## A cubic term in an even function

**Student:** The structure factor of an isotropic fluid is unchanged when the wave vector is reversed. How can its small-$k$ expansion contain a $k^3$ term?

**Lecturer:** Because $k$ stands for $|\mathbf k|$. The function $|\mathbf k|^3$ is even, but it is not analytic at the origin. We shall derive that term from the $r^{-6}$ dispersion attraction, find the matching tail of the pair correlations, and then recover the dispersion coefficient $C_6$ from the structure factor of a dilute gas.

**Student:** Then tell me first what is defined and what is assumed.

**Lecturer:** Take a classical, homogeneous, isotropic one-component fluid in three dimensions, with number density $\rho$ and temperature $T$, and write $\beta=1/(k_BT)$. With $g(r)$ the radial distribution function, the total correlation function is $h=g-1$. The direct correlation function $c$ is defined by the Ornstein–Zernike relation

$$h=c+\rho\,c*h,\qquad (a*b)(r)=\int d^3r'\,a(|\mathbf r-\mathbf r'|)\,b(r').\tag{1}$$

Our Fourier transform of a radial function, after the angular integration, is

$$\hat a(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}a(r)=4\pi\int_0^\infty r^2a(r)\,\frac{\sin kr}{kr}\,dr,\tag{2}$$

and the static structure factor is $S(k)=1+\rho\hat h(k)$. There are three premises.

1. The particles interact through a pair potential with $v(r)=-C_6/r^6+O(r^{-8})$ at large $r$, where $C_6>0$.
2. The functions $h$ and $c$ are bounded and absolutely integrable over space. This excludes a state in which $S(0)$ diverges.
3. At large distance $c$ follows $-\beta v$, in the sense that $c(r)=A/r^6+O(r^{-8})$ with $A=\beta C_6$.

By premise 2 the convolution theorem applies to (1) and gives $\hat h=\hat c+\rho\hat c\hat h$. This rearranges to $(1+\rho\hat h)(1-\rho\hat c)=1$. Both factors are finite, so neither vanishes, and

$$S(k)=\frac{1}{1-\rho\hat c(k)}.\tag{3}$$

I shall abbreviate $S(0)$ as $S_0$.

**Student:** Premise 3 looks like the answer in disguise. Why should $c$ follow the potential?

**Lecturer:** At a general density it is a premise, and the results are conditional on it. In the low-density limit it can be derived. The leading term of the virial expansion is $g=e^{-\beta v}$, and the convolution in (1) carries a factor $\rho$. As $\rho\to0$, both $h$ and $c$ therefore tend to the Mayer function

$$f(r)=e^{-\beta v(r)}-1.$$

At large $r$ the exponential expands to $f=-\beta v+O(v^2)$, and $v^2$ is of order $r^{-12}$. So $f$ has the form stated in premise 3. Notice that I have assumed no particular tail for $h$.

## The transform of the tail

**Student:** I would expand $\sin kr/kr=1-k^2r^2/6+k^4r^4/120-\dots$ inside (2) and integrate term by term. That produces even powers and nothing else.

**Lecturer:** Look at your coefficients. The first two contain $\int r^2c\,dr$ and $\int r^4c\,dr$, whose integrands fall as $r^{-4}$ and $r^{-2}$, so they converge. The third contains $\int r^6c\,dr$, whose integrand tends to the constant $A$. It diverges, so your expansion cannot be carried past $k^2$. Keep the two good terms and leave the rest unexpanded by defining

$$\varphi(x)=\frac{\sin x}{x}-1+\frac{x^2}{6}.$$

Then (2) becomes the identity

$$\hat c(k)=c_0+c_2k^2+4\pi\int_0^\infty r^2c(r)\,\varphi(kr)\,dr,\tag{4}$$

with

$$c_0=4\pi\int_0^\infty r^2c\,dr,\qquad c_2=-\frac{2\pi}{3}\int_0^\infty r^4c\,dr.$$

For $x\ge0$ the sine obeys $x-x^3/6\le\sin x\le x-x^3/6+x^5/120$, and also $\sin x\le x$. Dividing by $x$ gives the bounds we need:

$$0\le\varphi(x)\le\frac{x^4}{120},\qquad \varphi(x)\le\frac{x^2}{6}.\tag{5}$$

**Student:** The remaining integral still involves $c$ at all distances, including the repulsive core. Why should its leading term depend on the tail alone?

**Lecturer:** Separate the two and estimate each. Choose any length $R>0$, and define $w(r)=c(r)$ for $r<R$ and $w(r)=c(r)-A/r^6$ for $r>R$. The function $w$ is bounded and falls at least as fast as $r^{-8}$, so $\int r^6|w|\,dr$ converges. By (5), $\varphi(kr)/k^4$ is bounded by $r^4/120$, which is also its limit as $k\to0$. The dominated convergence theorem then gives

$$4\pi\int_0^\infty r^2w(r)\,\varphi(kr)\,dr=\frac{\pi}{30}\,k^4\int_0^\infty r^6w\,dr+o(k^4).$$

The core is contained in $w$, so its contribution to this integral starts at order $k^4$.

In the tail part, substitute $x=kr$:

$$4\pi A\int_R^\infty\frac{\varphi(kr)}{r^4}\,dr=4\pi Ak^3\int_{kR}^\infty\frac{\varphi(x)}{x^4}\,dx.$$

The integrand tends to $1/120$ at the origin and falls as $1/(6x^2)$ at infinity. Hence the integral from zero to infinity, which I call $J$, is a finite number. The piece from $0$ to $kR$ that we must subtract from it is $kR/120+O(k^3)$, so the tail part equals

$$4\pi AJ\,k^3-\frac{\pi}{30}AR\,k^4+O(k^6).$$

There is the cubic term, and its coefficient does not contain $R$.

**Student:** Provided $J$ is not zero.

**Lecturer:** It is positive, because $\varphi$ is nonnegative and does not vanish identically. To evaluate it, put $u(x)=x\varphi(x)=\sin x-x+x^3/6$, so that $J=\int_0^\infty u\,x^{-5}dx$. The derivatives are

$$u'=\cos x-1+\frac{x^2}{2},\qquad u''=x-\sin x,\qquad u'''=1-\cos x,\qquad u''''=\sin x.$$

Four integrations by parts give

$$J=-\left[\frac{u}{4x^4}+\frac{u'}{12x^3}+\frac{u''}{24x^2}+\frac{u'''}{24x}\right]_0^\infty+\frac1{24}\int_0^\infty\frac{\sin x}{x}\,dx.$$

Near the origin $u$ behaves as $x^5/120$, so each term in the bracket is of order $x$ and vanishes there. At infinity each is of order $1/x$ and vanishes too. The last integral is Dirichlet's, equal to $\pi/2$. Thus $J=\pi/48$ and $4\pi AJ=\pi^2A/12$. Collecting the pieces,

$$\hat c(k)=c_0+c_2k^2+c_3k^3+c_4k^4+o(k^4),\tag{6}$$

$$c_3=\frac{\pi^2}{12}\,\beta C_6,\qquad c_4=\frac{\pi}{30}\left[\int_0^\infty r^6w\,dr-AR\right].\tag{7}$$

**Student:** Your arbitrary $R$ has survived in $c_4$.

**Lecturer:** It cancels. Raising $R$ by $\Delta R$ adds $A/r^6$ to $w$ over that interval, which adds $A\,\Delta R$ to the integral. The term $-AR$ removes the same amount.

## From the direct correlation function to the structure factor

**Student:** Equation (3) is nonlinear in $\hat c$. Doesn't it mix the coefficients, so that $c_2$ gets into the cubic term?

**Lecturer:** Write $\delta(k)=\hat c(k)-c_0$. Since $1-\rho c_0=1/S_0$, equation (3) becomes

$$S(k)=\frac{S_0}{1-\rho S_0\,\delta(k)}=S_0+\rho S_0^2\,\delta+\rho^2S_0^3\,\delta^2+\dots$$

The geometric series converges when $|\rho S_0\delta|<1$, which holds at sufficiently small $k$ because $\delta\to0$. Now $\delta$ starts at order $k^2$, so $\delta^2$ starts at order $k^4$, and the mixing begins there. Inserting (6) and (7) gives

$$S(k)=S_0+S_2k^2+S_3k^3+O(k^4),\qquad S_2=\rho S_0^2c_2,$$

$$\boxed{S_3=\frac{\pi^2\rho\,C_6\,S_0^2}{12\,k_BT}}\tag{8}$$

An attractive tail makes $S_3$ positive. The coefficient $S_2$ involves an integral of $c$ over all distances, whereas in $S_3$ the short-range structure enters through the single number $S_0$.

## The tail of the total correlation function

**Student:** I can guess the next move. The cubic coefficient of $\hat h=(S-1)/\rho$ is $S_0^2$ times that of $\hat c$, so you will announce that $h$ has the tail $S_0^2A/r^6$. But you proved that a tail gives a cubic term, and you would be using the converse.

**Lecturer:** The converse would need its own proof, so let us work in real space. We need a lemma. Let $a$ and $b$ be bounded radial functions with $r^6a\to a_\infty$ and $r^6b\to b_\infty$ as $r\to\infty$. Then

$$\lim_{r\to\infty}r^6\,(a*b)(r)=a_\infty\,\hat b(0)+b_\infty\,\hat a(0).\tag{9}$$

To prove it, cut the region of integration in the convolution along the plane midway between the origin and the point $\mathbf r$. In the half containing the origin, $|\mathbf r-\mathbf r'|\ge r/2$. There $r^6|a(|\mathbf r-\mathbf r'|)|$ is at most $2^6$ times the supremum of $r^6|a(r)|$, so the integrand, multiplied by $r^6$, is bounded by a constant times the integrable function $|b(r')|$. At fixed $\mathbf r'$ it tends to $a_\infty b(r')$, while the half-space grows to fill all space. Dominated convergence gives $a_\infty\hat b(0)$. In the other half the roles of $a$ and $b$ are exchanged, which gives the second term.

Now suppose that $r^6h$ has a finite limit $H$. Multiply (1) by $r^6$ and apply (9):

$$H=A+\rho\left[A\,\hat h(0)+H\,c_0\right].$$

This reads $H(1-\rho c_0)=A\,[1+\rho\hat h(0)]$, that is, $H/S_0=AS_0$. Therefore

$$\boxed{h(r)\sim S_0^2\,\frac{\beta C_6}{r^6}\qquad(r\to\infty)}\tag{10}$$

**Student:** You have slipped in a fourth premise, that the limit exists.

**Lecturer:** At a general density I have, and (10) carries that condition. I can remove it whenever

$$q=\rho\int d^3r\,|c(r)|<1,$$

which covers a sufficiently dilute gas. Let $c^{*n}$ be the convolution of $n$ factors $c$. Substituting (1) into itself $N$ times leaves a remainder bounded by $q^N\sup|h|$, which tends to zero, so

$$h=\sum_{n=1}^\infty\rho^{\,n-1}c^{*n}.$$

Induction with (9) gives $r^6c^{*n}\to nAc_0^{\,n-1}$. The statement holds for $n=1$, and one more convolution with $c$ turns the limit into $nAc_0^{\,n-1}\cdot c_0+A\cdot c_0^{\,n}=(n+1)Ac_0^{\,n}$.

**Student:** And you may take the limit inside an infinite sum?

**Lecturer:** That needs a summable bound independent of $r$. The function $c^{*n}$ is an integral over chains of $n$ steps that add up to $\mathbf r$, so at least one step has length $r/n$ or more. On that step $|c|\le Bn^6/r^6$, where $B$ is the supremum of $r^6|c|$. There are $n$ choices for the long step, and integration over the other $n-1$ steps gives at most $(q/\rho)^{n-1}$. Hence

$$r^6\rho^{\,n-1}|c^{*n}(r)|\le B\,n^7q^{\,n-1},$$

and these bounds have a finite sum for $q<1$. The limit therefore exists and may be taken term by term:

$$H=A\sum_{n=1}^\infty n\,(\rho c_0)^{n-1}=\frac{A}{(1-\rho c_0)^2}=S_0^2A.$$

This also explains the square. One long step spans the distance, and the chains attached to each of its two ends sum to a factor $S_0$.

**Student:** But (3) has poles where $1-\rho\hat c(k)$ vanishes at complex $k$, and poles give exponential decay. What happened to them?

**Lecturer:** Nothing in the derivation excludes them. The inverse of (2) is

$$h(r)=\frac{1}{2\pi^2r}\,\mathrm{Im}\int_0^\infty k\,\hat h(k)\,e^{ikr}\,dk.$$

Suppose the continuation of $\hat h$ has a simple pole at $k=\alpha_1+i\alpha_0$ with $\alpha_0>0$, and that we move the contour past it. By the residue theorem it contributes a term of the form

$$h_{\rm pole}(r)=\frac{D}{r}\,e^{-\alpha_0r}\cos(\alpha_1r-\theta),$$

with a constant amplitude $D$ and phase $\theta$. Divide this by (10):

$$\frac{|h_{\rm pole}(r)|}{S_0^2A/r^6}\le\frac{|D|}{S_0^2A}\,r^5e^{-\alpha_0r}.$$

The right side decreases for $r>5/\alpha_0$ and tends to zero, whatever the values of $D$ and $\alpha_0$. A pole term may be the larger one over a range of distances, but the power law finally overtakes it. Since $S_0^2A>0$, it also follows that $h$ is positive, with no further changes of sign, beyond some finite distance.

## A retarded tail

**Student:** Suppose retardation changes the attraction to $-C_7/r^7$ at the largest distances. The power counting then gives $k^4$, which is analytic. Does the singularity disappear?

**Lecturer:** It becomes a logarithm. Replace premises 1 and 3 by $v=-C_7/r^7+O(r^{-8})$ and $c=\beta C_7/r^7+O(r^{-8})$. Equation (4) still holds, and the new remainder $w$ again contributes at order $k^4$. The tail part is now

$$4\pi\beta C_7\int_R^\infty\frac{\varphi(kr)}{r^5}\,dr=4\pi\beta C_7\,k^4\int_{kR}^\infty\frac{\varphi(x)}{x^5}\,dx.$$

Near the origin the integrand is $1/(120x)+O(x)$, so this time the lower limit cannot be set to zero. The integral equals $-\frac1{120}\ln(kR)$ plus a part that stays bounded as $k\to0$. The geometric series for $S$ again multiplies the leading singular term by $\rho S_0^2$, so

$$S(k)=S_0+S_2k^2-\frac{\pi\rho\,C_7S_0^2}{30\,k_BT}\,k^4\ln(kR)+O(k^4).\tag{11}$$

There is no cubic term. A different choice of $R$ changes the logarithm by a constant, which is absorbed in the $O(k^4)$ term.

**Student:** Then any retardation, however distant, destroys (8).

**Lecturer:** It does in the strict limit $k\to0$, but we can bound its effect at finite $k$. Let the retarded $c$ agree with the unretarded one out to a distance $\lambda$, and differ from it by at most $A/r^6$ beyond. By the second bound in (5), the last term of (4) then changes by at most

$$4\pi A\int_\lambda^\infty\frac{1}{r^4}\,\frac{k^2r^2}{6}\,dr=\frac{2\pi Ak^2}{3\lambda}.$$

The ratio of this to $c_3k^3$ is $8/(\pi k\lambda)$. So the cubic term still describes wavenumbers with $k\lambda\gg1$, provided they are small enough for (6) to apply.

## Recovering the dispersion coefficient from a dilute gas

**Student:** Give me $S(k)$ for a gas, then. How do I separate the cubic term from the quadratic one, which dominates it at small $k$?

**Lecturer:** Use (3) to form the combination

$$Y(k)=\frac{1}{\rho k^2}\left[\frac1{S_0}-\frac1{S(k)}\right]=\frac{\hat c(k)-c_0}{k^2}=c_2+c_3k+c_4k^2+o(k^2).\tag{12}$$

The quadratic term has become an intercept, and $c_3$ is the initial slope. A finite difference between the wavenumbers $\kappa$ and $2\kappa$ defines an estimate of $C_6$:

$$C_6^{\rm est}(\kappa)=\frac{12k_BT}{\pi^2}\,\frac{Y(2\kappa)-Y(\kappa)}{\kappa}=C_6\left(1+\frac{3c_4}{c_3}\,\kappa\right)+o(\kappa).\tag{13}$$

Its leading error is linear in $\kappa$, so it cancels in the combination $2C_6^{\rm est}(\kappa)-C_6^{\rm est}(2\kappa)$.

For numbers, take a model gas of hard spheres of diameter $\sigma$ with the unretarded attraction $v=-C_6/r^6$ for $r>\sigma$. The assumed parameters are $\sigma$ = 0.4 nm and $C_6$ = 100 eV Å⁶. The conditions are $T$ = 250 K and $\rho$ = 0.25 nm⁻³. As part of the model we give $c$ its low-density form $f$, so that $c=-1$ inside the core and $c=e^{A/r^6}-1$ outside. All the values that follow belong to this model. Equation (2) becomes

$$\hat c(k)=-4\pi\,\frac{\sin k\sigma-k\sigma\cos k\sigma}{k^3}+4\pi\int_\sigma^\infty r^2\left(e^{A/r^6}-1\right)\frac{\sin kr}{kr}\,dr.\tag{14}$$

For the even coefficients, set $R=\sigma$ and $t=A/\sigma^6$, expand the exponential, and integrate each power of $r$. This gives

$$c_0=4\pi\sigma^3M_0,\qquad c_2=-\frac{2\pi}{3}\sigma^5M_2,\qquad c_4=\frac{\pi}{30}\sigma^7M_4,$$

$$M_p=-\frac1{p+3}+\sum_{n=1}^\infty\frac{t^n}{n!\,(6n-p-3)}.$$

The first term of $M_p$ comes from the core. In $M_4$ the $n=1$ term, equal to $-t$, is the term $-AR$ of (7). Taking the absolute value of $c$ reverses the sign of the core term, so $q=4\pi\rho\sigma^3(M_0+2/3)$.

With $t$ = 1.133, the coefficients are:

| Quantity | Value |
|---|---|
| $c_0$ | 0.1093 nm³ |
| $c_2$ | −0.02248 nm⁵ |
| $c_3$ | 0.003818 nm⁶ |
| $c_4$ | −1.923 × 10⁻⁴ nm⁷ |
| $S_0$ | 1.02808966 |
| $S_2$ | −0.005939 nm² |
| $S_3$ | 0.001009 nm³ |

Here $q$ = 0.161, which is below 1. The tail (10) therefore holds without the additional premise, and its amplitude is $H$ = 0.00491 nm⁶.

**Student:** You got that $S_3$ from (8), so reading $C_6$ back from it would be circular.

**Lecturer:** Then we evaluate (14) by numerical quadrature, with no expansion in $k$, insert it in (3), and treat the resulting values of $S(k)$ as data.

| $k$ (nm⁻¹) | $S(k)$ | $Y(k)$ (nm⁵) |
|---|---|---|
| 0.25 | 1.02773415 | −0.0215335 |
| 0.50 | 1.02672961 | −0.0206151 |
| 1.00 | 1.02313262 | −0.0188503 |
| 2.00 | 1.01185395 | −0.0156071 |

Each pair of neighbouring rows gives one estimate through (13). Beside it I put the value predicted by the linear error term.

| $\kappa$ (nm⁻¹) | $C_6^{\rm est}$ (eV Å⁶) | $C_6(1+3c_4\kappa/c_3)$ (eV Å⁶) |
|---|---|---|
| 0.25 | 96.22 | 96.22 |
| 0.50 | 92.45 | 92.44 |
| 1.00 | 84.95 | 84.89 |

**Student:** All three estimates are too low, and even the best is off by 3.8 percent.

**Lecturer:** That is the sign and size that (13) predicts, since $c_4$ is negative in this model. Cancel the linear error by taking twice the first estimate minus the second. The result is $C_6$ = 99.99 eV Å⁶, against the assumed 100 eV Å⁶, a relative difference of 5.9 × 10⁻⁵. This extraction used $\rho$, $T$, $S_0$ and three values of $S(k)$, and it required no knowledge of the core diameter.

The cubic term shows in the plot as the finite slope with which $Y(k)$ leaves its intercept $c_2$; with only even powers in $S(k)$, the curve would start horizontally. The curve comes from the quadrature of (14) at $T$ = 250 K, $\sigma$ = 0.4 nm and $C_6$ = 100 eV Å⁶, and the points are the four tabulated values. Because $c_4$ is negative, it bends below the line $c_2+c_3k$, so each chord between neighbouring points underestimates $C_6$.

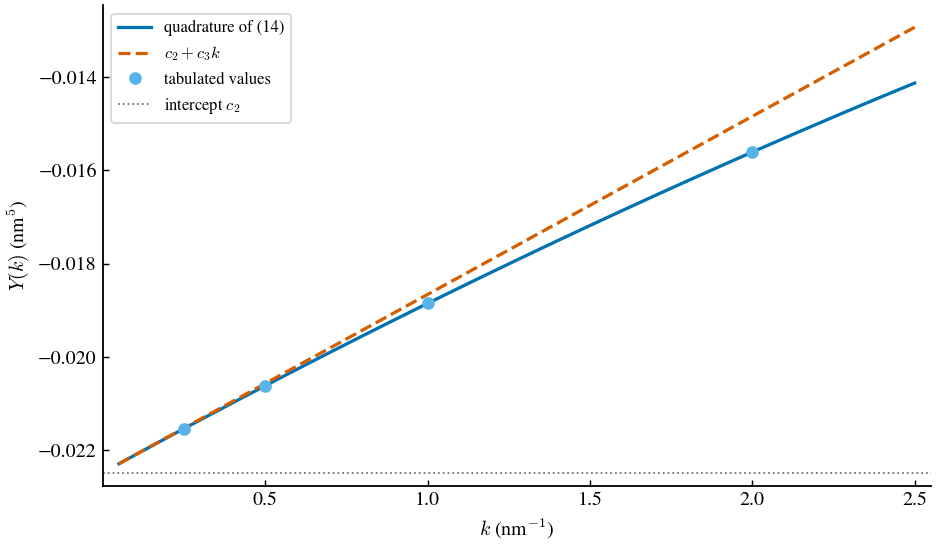

